A Monte Carlo model follows boron ions into amorphous silicon. The mean energy of those that escape again is a quotient: total weighted escape energy divided by total escape weight. Because both totals fluctuate, the quotient has a bias as well as a standard error.

Read the lines in order:

- **A** is the standard error, practically the same for every scheme below.
- **B** is the size of the bias when all totals are pooled before one division.
- **C** divides within batches of fixed size, then averages the quotients. Its left end, where the run is a single batch, gives the batch size.
- **D** does the same with larger batches.

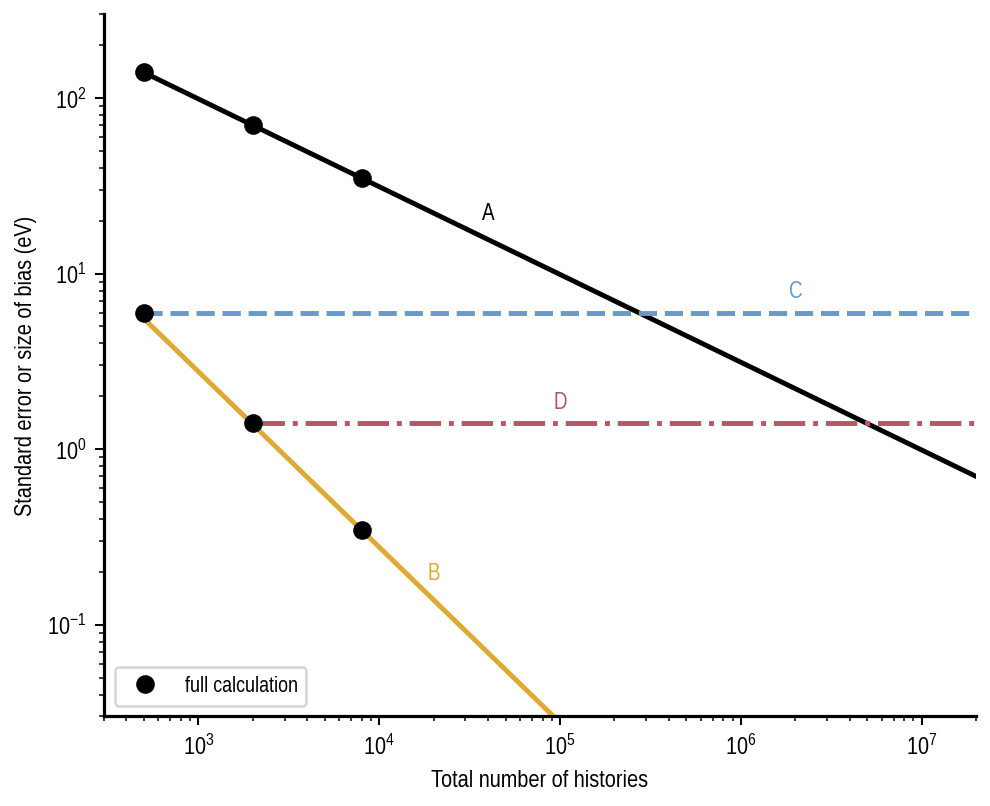

Now use batches of 8000 histories and average their quotients. At roughly what total number of histories does the bias equal the standard error?

1. $1\times10^7$
2. $2\times10^7$
3. $8\times10^7$
4. At no total: the bias always stays below the standard error

**Answer: 3.**

The new scheme starts at the lowest black dot and runs horizontally, since averaging more batches leaves the bias of each one in place. That dot lies about a factor of four below D. Line A falls as $1/\sqrt{N}$, where $N$ is the total number of histories, so descending by four takes $4^2=16$ times as many histories. Starting from the crossing of A and D near $5\times10^6$, this gives about $8\times10^7$, beyond the right edge.

**Why the others fail**

- **1** multiplies the D crossing by $\sqrt4$ instead of $4^2$. At $10^7$, A is still almost three times as high as the lowest dot.
- **2** moves the crossing in proportion to batch size. At the right edge, A is still twice as high as that dot.
- **4** describes pooling: B falls faster than A, so they separate. A horizontal line must eventually meet A.

Fourfold larger batches thus allow only about four times as many batches before bias catches up; the other factor of four is the batch size itself.